# Gradients of orbital-optimised and Brueckner doubles energies

## Premises and conventions

Consider electrons moving among clamped nuclei, described in a finite basis of real, linearly independent functions $\chi_\alpha$ with overlap matrix $\mathbf s$. The Hamiltonian and the basis depend smoothly on a real parameter $x$, such as a nuclear coordinate or a field strength, and the derivative of the energy is wanted at $x_0$. Orbitals, integrals and amplitudes are real. All electrons are correlated, and every occupied orbital may mix with every virtual one. The solution of each method is assumed to form a branch differentiable in $x$.

Indices $i,j$ label the spin orbitals occupied in the reference determinant $|0\rangle$, $a,b$ the virtual ones, and $p,q,r,s,u$ either kind. In orthonormal orbitals,

$$
H=h_{\rm nuc}+\sum_{pq}h_{pq}\,a_p^\dagger a_q+\tfrac12\sum_{pqrs}(pq|rs)\,a_p^\dagger a_r^\dagger a_s a_q , \tag{1}
$$

where $h_{\rm nuc}$ is the nuclear repulsion and $(pq|rs)$ is the Coulomb integral between the products $\phi_p\phi_q$ and $\phi_r\phi_s$.

Let the columns of $\mathbf C_0$ hold the converged orbitals at $x_0$. At neighbouring $x$ write

$$
\mathbf C(x,\kappa)=\mathbf C_0\,\mathbf S(x)^{-1/2}e^{\kappa},\qquad \mathbf S(x)=\mathbf C_0^{\mathsf T}\mathbf s(x)\,\mathbf C_0 , \tag{2}
$$

with $\kappa$ antisymmetric. These orbitals are orthonormal for every $x$ and $\kappa$. At $x_0$ we have $\mathbf S=\mathbf 1$, and the solution lies at $\kappa=0$. Matrix elements of operator strings between determinants are fixed by the anticommutation relations, so the whole dependence on $x$ and $\kappa$ resides in the coefficients of (1).

Rotating the integrals by $e^\kappa$ replaces $H$ by $e^{-\hat\kappa}He^{\hat\kappa}$, with $\hat\kappa=\sum_{pq}\kappa_{pq}a_p^\dagger a_q$. For an occupied–virtual pair $\sigma=(ai)$, therefore,

$$
\left.\frac{\partial H}{\partial\kappa_\sigma}\right|_{\kappa=0}=[H,G_\sigma],\qquad G_\sigma=a_a^\dagger a_i-a_i^\dagger a_a . \tag{3}
$$

## The three Lagrangians

Let $\tau_\mu$ generate the distinct double excitations, $|\mu\rangle=\tau_\mu|0\rangle$, and let $\tau_\sigma=a_a^\dagger a_i$ generate the singles $|\sigma\rangle$. All these operators commute. With $T=\sum_\mu t_\mu\tau_\mu$ and $\bar H=e^{-T}He^{T}$, define

$$
E=\langle0|\bar H|0\rangle,\qquad \Omega_\mu=\langle\mu|\bar H|0\rangle,\qquad \Omega_\sigma=\langle\sigma|\bar H|0\rangle .
$$

Coupled-cluster doubles (CCD) theory requires $\Omega_\mu=0$ and leaves the orbitals to be specified. Introduce multipliers through $\Lambda=\sum_\mu\lambda_\mu\tau_\mu^\dagger$ and $Z=\sum_\sigma z_\sigma\tau_\sigma^\dagger$.

**Orbital-optimised CCD (OCCD)** makes

$$
L=E+\sum_\mu\lambda_\mu\Omega_\mu=\langle0|(1+\Lambda)\bar H|0\rangle \tag{4}
$$

stationary in $t$, $\lambda$ and the $\kappa_\sigma$.

**Orbital-optimised second-order perturbation theory (OMP2)** does the same with

$$
L=\langle0|H(1+T)|0\rangle+\langle0|\Lambda\,(H+[\hat f,T])|0\rangle . \tag{5}
$$

Here $\hat f=\sum_{pq}f_{pq}a_p^\dagger a_q$ is the Fock operator of the current determinant, with $f_{pq}=h_{pq}+\sum_i[(pq|ii)-(pi|iq)]$ and its off-diagonal elements retained. The first term of (5) is the energy, and the second carries the amplitude equations.

**Brueckner CCD (BCCD)** fixes the orbitals by $\Omega_\sigma=0$. This is a further constraint and needs multipliers of its own:

$$
L=E+\sum_\mu\lambda_\mu\Omega_\mu+\sum_\sigma z_\sigma\Omega_\sigma=\langle0|(1+Z+\Lambda)\bar H|0\rangle . \tag{6}
$$

The multipliers of the orbital conditions form the *Z vector*.

In each case $L$ equals the energy when the constraints hold. Suppose that $L$ is stationary in all its parameters $y$, meaning amplitudes, multipliers and rotations. The chain rule then gives

$$
\frac{dE}{dx}=\frac{\partial L}{\partial x}+\sum_y\frac{\partial L}{\partial y}\frac{dy}{dx}=\frac{\partial L}{\partial x}. \tag{7}
$$

For OCCD and OMP2 this stationarity is the definition of the method. Equation (7) applies once the equations for $t$, $\lambda$ and $\kappa$ are solved, and no Z vector arises. For BCCD the multipliers have still to be found.

## The Brueckner multipliers

Stationarity of (6) in $\lambda$ and $z$ returns the BCCD equations. Since $\tau_\nu$ commutes with $T$, we have $\partial\bar H/\partial t_\nu=[\bar H,\tau_\nu]$. By (3), $\partial\bar H/\partial\kappa_\rho=\bar H_\rho\equiv e^{-T}[H,G_\rho]e^{T}$, where $\rho$ is an occupied–virtual pair. The derivatives of the energy and of the residuals are thus

$$
\begin{aligned}
\eta^{t}_\nu&=\langle0|[\bar H,\tau_\nu]|0\rangle, & \eta^{\kappa}_\rho&=\langle0|\bar H_\rho|0\rangle,\\
J^{Dt}_{\mu\nu}&=\langle\mu|[\bar H,\tau_\nu]|0\rangle, & J^{D\kappa}_{\mu\rho}&=\langle\mu|\bar H_\rho|0\rangle,\\
J^{St}_{\sigma\nu}&=\langle\sigma|[\bar H,\tau_\nu]|0\rangle, & J^{S\kappa}_{\sigma\rho}&=\langle\sigma|\bar H_\rho|0\rangle .
\end{aligned}
$$

The conditions $\partial L/\partial t_\nu=0$ and $\partial L/\partial\kappa_\rho=0$ become

$$
\begin{pmatrix}(J^{Dt})^{\mathsf T}&(J^{St})^{\mathsf T}\\ (J^{D\kappa})^{\mathsf T}&(J^{S\kappa})^{\mathsf T}\end{pmatrix}
\begin{pmatrix}\lambda\\ z\end{pmatrix}
=-\begin{pmatrix}\eta^t\\ \eta^\kappa\end{pmatrix}. \tag{8}
$$

The matrix is the transposed Jacobian of the BCCD equations, which we assume to be nonsingular. Its off-diagonal blocks couple $z$ to $\lambda$, so the two are determined together. No derivative with respect to $x$ appears in (8), and one solution serves every perturbation. Setting $z=0$ in (8) gives the OCCD conditions on $t$ and $\kappa$. A Brueckner solution is therefore also an OCCD solution if and only if its Z vector vanishes.

The Hartree–Fock orbital Hessian would enter through the constraint $f_{ai}=\langle\sigma|H|0\rangle=0$, taken in place of $\Omega_\sigma=0$. That constraint does not contain $t$, so the block $J^{St}$ would vanish. One would solve for $\lambda$ first and then for $z$ with the matrix $\partial f_{ai}/\partial\kappa_{bj}$. Because $\partial\langle0|H|0\rangle/\partial\kappa_{ai}=2f_{ai}$, this matrix is half the Hartree–Fock Hessian. None of (4)–(6) imposes $f_{ai}=0$, so none leads to a separate equation with that Hessian. In BCCD the matrix $\partial f_{ai}/\partial\kappa_{bj}$ survives as the $T$-independent part of the block $J^{S\kappa}$.

## Densities and the generalised Fock matrix

Each Lagrangian is linear in the integrals, including (5), since $f_{pq}$ is linear in them. Hence

$$
L=h_{\rm nuc}+\sum_{pq}D_{pq}h_{pq}+\tfrac12\sum_{pqrs}d_{pqrs}(pq|rs), \tag{9}
$$

which defines the *response densities* $D$ and $d$. We average them over the index permutations that leave the real integrals unchanged, two for $h_{pq}$ and eight for $(pq|rs)$. For the coupled-cluster methods they are the averaged values of

$$
\langle0|(1+Z+\Lambda)e^{-T}\,Y\,e^{T}|0\rangle
$$

with $Y=a_p^\dagger a_q$ and $Y=a_p^\dagger a_r^\dagger a_sa_q$, and with $Z=0$ for OCCD.

Now make an arbitrary infinitesimal change of orbitals, $\delta\phi_p=\sum_u\phi_uX_{up}$, at fixed amplitudes and multipliers. Each index of an integral contributes one term; for example,

$$
\delta h_{pq}=\sum_u\left(X_{up}h_{uq}+X_{uq}h_{pu}\right).
$$

By the symmetry of the densities, the two one-electron terms contribute equally to (9), and so do the four two-electron terms. Therefore

$$
\delta L=2\sum_{up}X_{up}F_{up},\qquad F_{up}=\sum_q h_{uq}D_{pq}+\sum_{qrs}(uq|rs)\,d_{pqrs}, \tag{10}
$$

where $F$ is the *generalised Fock matrix*. For a rotation, $X=\kappa$ is antisymmetric and

$$
\frac{\partial L}{\partial\kappa_{pq}}=2\,(F_{pq}-F_{qp}). \tag{11}
$$

Stationarity in the occupied–virtual rotations thus means $F_{ai}=F_{ia}$.

The other blocks are symmetric by invariance. If $\hat\kappa$ acts within the occupied space or within the virtual space, then $e^{\hat\kappa}|0\rangle=|0\rangle$, and $e^{\hat\kappa}Te^{-\hat\kappa}$ is again a double-excitation operator. Likewise $\Lambda$ and $Z$ keep their excitation ranks, and $f_{pq}$ transforms like $h_{pq}$. The rotation therefore has the same effect on $L$ as a linear change of $t$, $\lambda$ and $z$ at fixed orbitals. Since $L$ is stationary in these, its first-order change vanishes, and (11) gives $F_{ij}=F_{ji}$ and $F_{ab}=F_{ba}$. Altogether,

$$
F=F^{\mathsf T}. \tag{12}
$$

In OCCD and OMP2 the optimised orbitals secure (12). In BCCD it holds once the solution of (8) is included in the densities.

## The gradient

Let a superscript $x$ denote the derivative of a basis-function integral, transformed with the fixed coefficients $\mathbf C_0$. By (2), the integrals in (9) change at fixed $\kappa$ in two ways: through these derivatives, and through the factor $\mathbf S^{-1/2}$. Expanding about $\mathbf S=\mathbf 1$ shows that this factor is an orbital change with $X=-\tfrac12\mathbf S^x\,dx$. Equations (7), (9) and (10) then give

$$
\boxed{\;\frac{dE}{dx}=h_{\rm nuc}^x+\sum_{pq}D_{pq}h^x_{pq}+\tfrac12\sum_{pqrs}d_{pqrs}(pq|rs)^x-\sum_{pq}F_{pq}S^x_{pq}\;} \tag{13}
$$

for all three methods, under the premises stated above. Any other smooth orthonormalisation in (2) adds an antisymmetric matrix to $X$, which contributes nothing to (10) because of (12).

If the basis is independent of $x$ and the perturbation is a one-electron operator $x\sum_{pq}V_{pq}a_p^\dagger a_q$, then (13) reduces to

$$
\frac{dE}{dx}=\sum_{pq}D_{pq}V_{pq}. \tag{14}
$$

This is the Hellmann–Feynman theorem for the response density. In OCCD and OMP2, $D$ is built from $t$ and $\lambda$ with no orbital-relaxation term. In BCCD it also contains $z$.

## Two electrons

A normalised real singlet eigenstate of full configuration interaction (FCI) has the form $\sum_{mn}c_{mn}a_{m\uparrow}^\dagger a_{n\downarrow}^\dagger|{\rm vac}\rangle$, where $m,n$ label spatial orbitals and $c$ is symmetric. An orthogonal transformation of the orbitals diagonalises $c$:

$$
|\Psi\rangle=\sum_m c_m\,a_{m\uparrow}^\dagger a_{m\downarrow}^\dagger|{\rm vac}\rangle .
$$

Occupy in $|0\rangle$ an orbital with $c_1\ne0$. Every other term is a double excitation, and we give it the amplitude $c_m/c_1$. With two electrons $T$ annihilates every excited determinant, so $e^T|0\rangle=|\Psi\rangle/c_1$. It follows that $\bar H|0\rangle=E_{\rm FCI}|0\rangle$ and $\Omega_\mu=\Omega_\sigma=0$. The BCCD equations are satisfied with the FCI energy.

The bra $c_1\langle\Psi|e^T$ has component 1 on the reference and none on the singles. It therefore equals $\langle0|(1+\Lambda)$ with $\lambda_\mu=c_1\langle\Psi|\mu\rangle$, and for any operator $Y$

$$
\langle0|(1+\Lambda)e^{-T}Ye^T|0\rangle=\langle\Psi|Y|\Psi\rangle . \tag{15}
$$

For $Y=[H,\tau_\nu]$ and $Y=[H,G_\rho]$ the right side vanishes, because $\Psi$ is an eigenstate. Hence (8) is solved with $z=0$. OCCD and BCCD share this solution, and by (15) their densities and gradient are those of FCI. The argument uses the full $\bar H$, so it does not extend to the truncated functional (5).

## Illustration: a valence model of LiH

Take two electrons, two cores of unit charge at distance $R$, and two normalised basis functions $\chi_{\rm L}$ and $\chi_{\rm H}$ on lithium and hydrogen. In hartree and bohr, the model is defined by $h_{\rm nuc}=1/R$ and

$$
\begin{gathered}
s_{\rm LH}=s_0e^{-(R-R_0)/\ell},\qquad U_{\rm LH}=(R^2+b^2)^{-1/2},\\
h_{\alpha\alpha}=\varepsilon_\alpha-U_{\rm LH},\qquad h_{\rm LH}=\tfrac12k\,s_{\rm LH}(h_{\rm LL}+h_{\rm HH}),\\
(\alpha\beta|\gamma\delta)=\tfrac14s_{\alpha\beta}s_{\gamma\delta}(U_{\alpha\gamma}+U_{\alpha\delta}+U_{\beta\gamma}+U_{\beta\delta}),
\end{gathered}
$$

with $U$ symmetric. The assumed parameters are $s_0$ = 0.4, $k$ = 1.5, $\ell$ = 3 bohr and $b$ = 2 bohr, together with $\varepsilon_{\rm L}$ = −0.2, $\varepsilon_{\rm H}$ = −0.5, $U_{\rm LL}$ = 0.25 and $U_{\rm HH}$ = 0.6 hartree. All results below belong to this model. We evaluate $dE/dR$ at $R=R_0$ = 3 bohr.

The occupied orbital 1 and the virtual orbital 2 are the columns of

$$
\mathbf C=\mathbf s^{-1/2}\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix},
$$

with the rows in the order L, H. A change of $\theta$ is the rotation $\kappa_{21}$ applied to both spins. The reference, the singly excited singlet and the doubly excited determinant have the diagonal energies

$$
\begin{aligned}
E_0&=h_{\rm nuc}+2h_{11}+(11|11),\\
E_S&=h_{\rm nuc}+h_{11}+h_{22}+(11|22)+K,\\
E_D&=h_{\rm nuc}+2h_{22}+(22|22),
\end{aligned}
$$

where $K=(12|12)$. Put $\Delta=E_D-E_0$, $f=h_{12}+(12|11)$ and $g=h_{12}+(12|22)$. There is a single amplitude $t$, and (6) becomes

$$
L=E_0+Kt+\lambda\,(K+\Delta t-Kt^2)+z\,(f+gt), \tag{16}
$$

where $z$ is the sum of the multipliers for the two spins. The root of the doubles equation with the lower energy is $t=-K/\bigl[\Delta/2+\sqrt{(\Delta/2)^2+K^2}\bigr]$.

With a prime for $d/d\theta$, the relations $\phi_1'=\phi_2$ and $\phi_2'=-\phi_1$ give

$$
\tfrac14E_0'=f,\quad \tfrac14E_D'=-g,\quad K'=2(g-f),\quad f'=E_S-E_0+K,\quad g'=E_D-E_S-K .
$$

System (8) therefore reads

$$
\begin{pmatrix}\Delta-2Kt&g\\ 2(g-f)(1-t^2)-4(f+g)t&f'+g't\end{pmatrix}
\begin{pmatrix}\lambda\\ z\end{pmatrix}
=-\begin{pmatrix}K\\ 4f+2(g-f)t\end{pmatrix}. \tag{17}
$$

At the Brueckner solution $f=-gt$ and $\Delta=K(t^2-1)/t$. The first column is then $1+t^2$ times the vector $(-K/t,\;2g(1-t))^{\mathsf T}$, and the right side is $t$ times the same vector. Thus $\lambda=t/(1+t^2)$ and $z=0$, in agreement with (15).

The angle $\theta$ is varied in the figure at fixed $R$ = 3 bohr, with $t$ taken from the doubles equation and $\lambda$ from the first row of (17) with $z=0$. The Brueckner residual $f+gt$ and the scaled OCCD orbital gradient $\tfrac14L'$ are different functions of $\theta$, but they pass through zero at the same angle. The Fock element $f$ vanishes at a larger angle, which belongs to the Hartree–Fock orbitals.

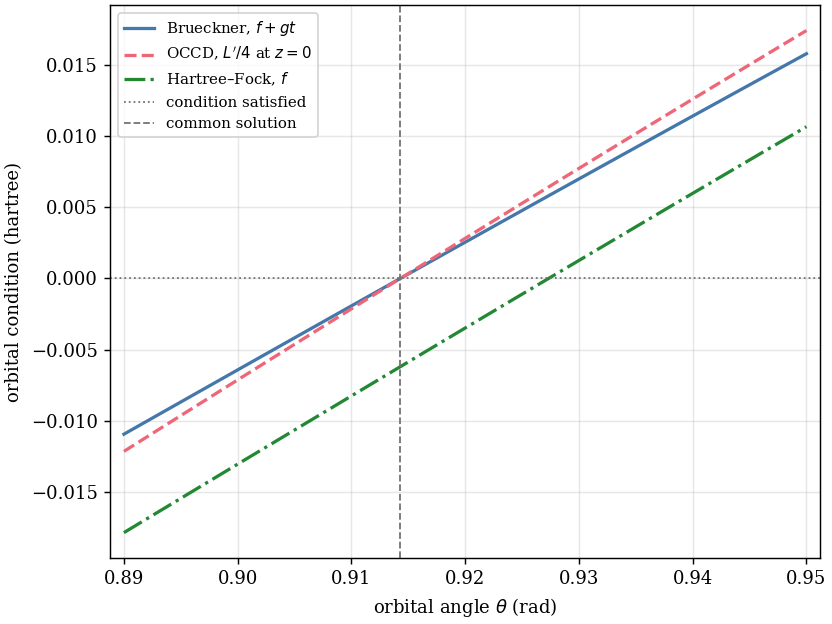

Solving the Brueckner condition $f+gt=0$ gives $\theta$ = 0.914302 rad. Solving instead the OCCD conditions, which are (17) with $z=0$, gives $\theta$ = 0.914302 rad. At this angle $t$ = -0.12497 and $\lambda$ = -0.12305. The matrix in (17) has determinant 0.2984 hartree², so it is nonsingular. The Fock element $f$ = -0.00619 hartree is not zero, so these are not Hartree–Fock orbitals. The energy $E_0+Kt$ is -0.778891 hartree, and direct diagonalisation gives $E_{\rm FCI}$ = -0.778891 hartree.

With $w=\lambda t$, (16) reduces to $L=(1-w)E_0+wE_D+2\lambda K$. Comparison with (9) gives the nonzero spin-summed densities

$$
D_{11}=d_{1111}=2(1-w),\qquad D_{22}=d_{2222}=2w,\qquad d_{1212}=d_{1221}=d_{2112}=d_{2121}=\lambda .
$$

From (10),

$$
\begin{aligned}
F_{11}&=2(1-w)[h_{11}+(11|11)]+2\lambda K, & F_{12}&=2wg+2\lambda(12|11),\\
F_{22}&=2w[h_{22}+(22|22)]+2\lambda K, & F_{21}&=2(1-w)f+2\lambda(12|22).
\end{aligned}
$$

In hartree, $F_{11}$ = -0.705899 and $F_{22}$ = -0.022475. The off-diagonal elements are $F_{12}$ = -0.029574 and $F_{21}$ = -0.029574, equal as (12) requires. The terms of (13) are as follows.

| Term | Contribution to $dE/dR$ (hartree/bohr) |
|---|---|
| Core repulsion | -0.111111 |
| One-electron integrals | 0.304867 |
| Two-electron integrals | -0.104497 |
| Overlap, $-\sum_{pq}F_{pq}S^x_{pq}$ | -0.056255 |
| Sum | 0.033003 |

A central difference of the FCI energy with a step of 0.0001 bohr gives 0.033003 hartree/bohr. Equation (13) reproduces this slope from the solution at $R_0$, without the derivative of any amplitude or orbital rotation.